APPENDIX A. THE ONSAGER EQUATION FOR A PURE POLAR FLUID

Conventions and premises

SI units are used. ε is the static relative permittivity of the fluid, ε₀ the permittivity of vacuum, N the number of molecules per volume, k the Boltzmann constant and T the temperature. A dipole vector points from negative to positive charge.

Each molecule carries a permanent point dipole μ and an isotropic polarisability α, so that a field F acting on it induces the moment αF. The molecule sits at the centre of an empty spherical cavity of radius a. Outside the cavity the fluid is a continuum of permittivity ε, which is in equilibrium with the molecule at each of its orientations. The cavity has the volume per molecule:

4πa³/3 = 1/N, hence 4πε₀a³ = 3ε₀/N. (A1)

Far from the cavity the macroscopic field is uniform and has the value E. The polarisation is kept to first order in E. Two pure numbers describe the fluid:

x = Nα/(3ε₀), y = Nμ²/(9ε₀kT). (A2)

The range considered is 0 ≤ x < 1 and y ≥ 0.

PROBLEM 1. The cavity field

The molecule is removed from its cavity. Find the field G inside the empty sphere.

Solution. Let r be the distance from the centre and θ the angle to E. The following potentials obey the Laplace equation, are finite at the centre and give the field E far away:

inside: φ = −G r cos θ
outside: φ = −E r cos θ + A cos θ/r²

Continuity of φ at r = a requires G = E − A/a³. Continuity of the normal displacement requires G = ε[E + 2(A/a³)]. Inserting A/a³ = E − G into the second condition gives G = ε[E + 2(E − G)], and therefore

G = 3εE/(2ε + 1), A = −(ε − 1)a³E/(2ε + 1). (A3)

The solution meets all boundary conditions, and the uniqueness theorem of electrostatics makes it the field sought. For ε > 1 the factor 3ε/(2ε + 1) lies between 1 and 3/2, so G stays below 3E/2 however large ε becomes.

PROBLEM 2. The reaction field

Now E = 0, and a point dipole m stands at the centre of the cavity. It polarises the surroundings, which act back on it with a uniform field R. Find R.

Solution. With θ measured from m, the potentials are

inside: φ = m cos θ/(4πε₀r²) − R r cos θ
outside: φ = C cos θ/(4πε₀r²)

Write q = 1/(4πε₀a³). Continuity of φ gives qm − R = qC, and continuity of the normal displacement gives 2qm + R = 2εqC. Their sum is 3qm = (2ε + 1)qC, so that C/m = 3/(2ε + 1). The first condition then yields R = q(m − C), or

R = f m, f = 2(ε − 1)/[(2ε + 1)4πε₀a³]. (A4)

For ε > 1 the reaction field is parallel to the dipole that causes it. With (A1) and (A2) the product of f and α becomes

fα = 2(ε − 1)x/(2ε + 1). (A5)

For ε ≥ 1 the fraction that multiplies x, (2ε − 2)/(2ε + 1), is smaller than 1, and x < 1 by premise, so fα < 1.

PROBLEM 3. The moment of a polarisable molecule in its cavity

The molecule is put back and the field E is applied. Find its total moment m for a fixed orientation of μ.

Solution. The electrostatic equations are linear, so the field acting on the molecule is the sum F = G + R = G + fm. The moment is the permanent part plus the induced part:

m = μ + α(G + fm).

Solving for m gives

m = K(μ + αG), K = 1/(1 − fα). (A6)

The reaction field thus multiplies both the permanent moment and the polarisability by the same factor K. Since 0 ≤ fα < 1 for ε ≥ 1, K is finite and at least 1.

PROBLEM 4. The permittivity without orientation

Let ε∞ be the permittivity that the fluid would have at the same density if μ were zero. Express x by ε∞, and then K by ε and ε∞.

Solution. The polarisation is ε₀(ε∞ − 1)E. With μ = 0 it also equals N K α G, where ε∞ replaces ε in K and G. Since Nα/ε₀ = 3x, equations (A3), (A5) and (A6) give

ε∞ − 1 = 9ε∞x/[2ε∞ + 1 − 2(ε∞ − 1)x].

Multiplying out and collecting the terms with x leads to

(ε∞ − 1)(2ε∞ + 1) = x[9ε∞ + 2(ε∞ − 1)²] = x(2ε∞ + 1)(ε∞ + 2).

The common factor cancels, and the Clausius–Mossotti relation remains:

x = (ε∞ − 1)/(ε∞ + 2), ε∞ = (1 + 2x)/(1 − x). (A7)

In the polar fluid the surroundings have the permittivity ε, while x keeps its value. Inserting (A7) into (A5) gives

1 − fα = [(2ε + 1)(ε∞ + 2) − 2(ε − 1)(ε∞ − 1)]/[(2ε + 1)(ε∞ + 2)].

The numerator reduces to 6ε + 3ε∞, and so

K = (2ε + 1)(ε∞ + 2)/[3(2ε + ε∞)]. (A8)

PROBLEM 5. The orientation of the permanent dipole

Find the torque on the molecule and the thermal average of its moment along E.

Solution. The torque is m × F = m × G + m × R. The second term vanishes because R is parallel to m. In the first term the induced part KαG is parallel to G and contributes nothing. What remains is

torque = Kμ × G. (A9)

The reaction field therefore does not align the molecule by itself; it enters through K. If θ is now the angle between μ and G, the torque has the magnitude KμG sin θ and acts to reduce θ. The reversible work of turning the molecule is, up to a constant,

W(θ) = −KμG cos θ.

The surroundings are in equilibrium at each orientation, so W takes the place of the energy in the Boltzmann factor. With u = KμG/(kT) and c = cos θ, the average to first order in u is

⟨cos θ⟩ = ∫c(1 + uc)dc / ∫(1 + uc)dc = (2/3)(u/2) = u/3,

where both integrals run from −1 to 1. The average of (A6) along the field is then

⟨m⟩ = [Kα + K²μ²/(3kT)]G. (A10)

One factor K in the orientational term comes from the torque, the other from the moment that the turned molecule contributes.

PROBLEM 6. The Onsager equation

Combine the results into one equation for ε.

Solution. The polarisation is ε₀(ε − 1)E = N⟨m⟩. By (A2), Nα/ε₀ = 3x and Nμ²/(3ε₀kT) = 3y, so that (A3) and (A10) give

ε − 1 = [3ε/(2ε + 1)](3xK + 3yK²). (A11)

With (A7) and (A8) the induced term on the right becomes 3ε(ε∞ − 1)/(2ε + ε∞). Subtracting it from the left side leaves

ε − 1 − 3ε(ε∞ − 1)/(2ε + ε∞) = (ε − ε∞)(2ε + 1)/(2ε + ε∞).

The orientational term is

9εyK²/(2ε + 1) = ε(2ε + 1)(ε∞ + 2)²y/(2ε + ε∞)².

Equating the two and cancelling (2ε + 1)/(2ε + ε∞) yields the Onsager equation:

(ε − ε∞)(2ε + ε∞)/[ε(ε∞ + 2)²] = Nμ²/(9ε₀kT) = y. (A12)

Here μ is the moment of the isolated molecule, because the enhancement by the surroundings is already contained in K.

PROBLEM 7. Solution, dilute limit and large permittivity

(a) Solve (A12) for ε. (b) Compare it with the Debye equation at low density. (c) Find its behaviour at large y and fixed ε∞.

Solution. (a) Multiplying out gives the quadratic equation

2ε² − Bε − ε∞² = 0, B = ε∞ + (ε∞ + 2)²y. (A13)

The product of its roots is −ε∞²/2, which is negative, so one root is positive:

ε = [B + √(B² + 8ε∞²)]/4. (A14)

For x < 1 both ε∞ and B are finite at every finite y, and so is ε.

(b) The Debye equation uses the Lorentz field to orient the dipoles. Its permittivity ε_D follows from

(ε_D − 1)/(ε_D + 2) = x + y, ε_D = [1 + 2(x + y)]/[1 − (x + y)]. (A15)

It diverges as x + y rises to 1. To compare the two equations, form the same function of the Onsager permittivity. From (A7),

(ε − 1)/(ε + 2) − x = 3(ε − ε∞)/[(ε + 2)(ε∞ + 2)].

Dividing by y from (A12) gives the ratio 3ε(ε∞ + 2)/[(ε + 2)(2ε + ε∞)]. Its numerator and denominator obey

3ε(ε∞ + 2) − (ε + 2)(2ε + ε∞) = −2(ε − 1)(ε − ε∞).

Hence

(ε − 1)/(ε + 2) = x + y − 2y(ε − 1)(ε − ε∞)/[(ε + 2)(2ε + ε∞)]. (A16)

For y > 0 equation (A12) requires ε > ε∞ ≥ 1, and the last term lowers the right side. The function on the left increases with ε. The Onsager permittivity therefore lies below the Debye value wherever x + y < 1.

As N → 0 at fixed T, x and y vanish in proportion to N. To leading order ε − 1 = 3(x + y) and ε − ε∞ = 3y, while the denominator in (A16) tends to 9. The last term becomes −2y²(x + y). Since ε_D changes by three times a small change of x + y near zero,

ε_D − ε = 6y²(x + y) + terms of order N⁴. (A17)

The two equations agree through second order in the density and part at third order.

(c) Dividing (A13) by 2ε gives

ε = B/2 + ε∞²/(2ε) = (ε∞ + 2)²y/2 + ε∞/2 + ε∞²/(2ε). (A18)

At fixed ε∞ the last term vanishes as y grows. The permittivity then rises linearly in Nμ²/T, with the slope (ε∞ + 2)²/2 with respect to y. The pole of the Debye equation has no counterpart here.

PROBLEM 8. A model of supercritical CHF₃ along an isotherm

A model fluid has the molecular mass of CHF₃, M = 70.0 amu. Its molecules have an assumed dipole moment of 1.6 D and an assumed polarisability volume α/(4πε₀) of 3.5 Å³. The temperature is 320 K. The fluid is assumed to be supercritical there, so that it forms one phase at every density. (a) Find ε at mass densities ρ of 100, 400, 700 and 1000 kg/m³. (b) Find the density at which the Debye equation diverges, and the Onsager permittivity at that density. (c) Find the enhanced dipole moment at the highest density of part (a).

Solution. (a) The number density is N = ρ/M. Equations (A2) and (A7) give x, y and ε∞; equation (A14) gives ε, and (A15) gives ε_D.

ρ (kg/m³) | N (nm⁻³) | ε∞ | y | ε | ε_D
100 | 0.860 | 1.038 | 0.0696 | 1.266 | 1.269
400 | 3.44 | 1.159 | 0.278 | 2.266 | 2.470
700 | 6.02 | 1.291 | 0.487 | 3.520 | 5.067
1000 | 8.60 | 1.433 | 0.696 | 5.022 | 14.87

At the lowest density the Debye value exceeds the Onsager value by 0.20 %. At the highest density it is 2.96 times as large.

Part (a), the evaluation of ε from (A14) and of ε_D from (A15), is plotted here against the density of the model fluid, with the temperature fixed at 320 K, the dipole moment at 1.6 D and the polarisability volume at 3.5 Å³. The two curves nearly coincide at low density. Towards the highest densities the Debye curve turns steeply upwards, while the Onsager curve rises much more slowly.

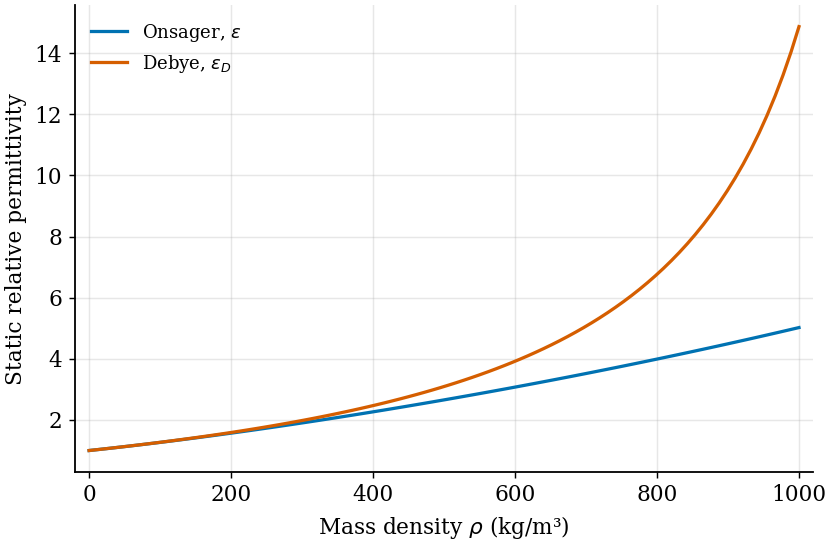

The three equal steps in density raise ε by 1.00, 1.25 and 1.50. The increments grow along this isotherm. In (A18) y is proportional to ρ at fixed T, but its coefficient (ε∞ + 2)²/2 also rises with ρ through (A7). The linear law of Problem 7 holds at fixed ε∞, and compression of the fluid changes ε∞ as well.

(b) The Debye equation diverges at x + y = 1. Because x and y are proportional to N, this happens at

ρ* = M/[α/(3ε₀) + μ²/(9ε₀kT)] = 1220 kg/m³.

The density lies above the last row of the table. There x = 0.153 and y = 0.847, and (A14) gives the finite value ε = 6.28. The divergence of the Debye equation at ρ* is thus absent from the Onsager equation for the same molecular parameters.

(c) At ρ = 1000 kg/m³ equation (A1) gives a cavity radius of 3.03 Å. Equation (A8) gives K = 1.101, so the reaction field raises the dipole moment from 1.6 D to Kμ = 1.76 D. The cavity field is G = 1.364 E. Inserting these factors into (A11) returns ε − 1 = 4.022, in agreement with the table.

The numbers of this problem belong to the model fluid, since they rest on the assumed dipole moment and polarisability.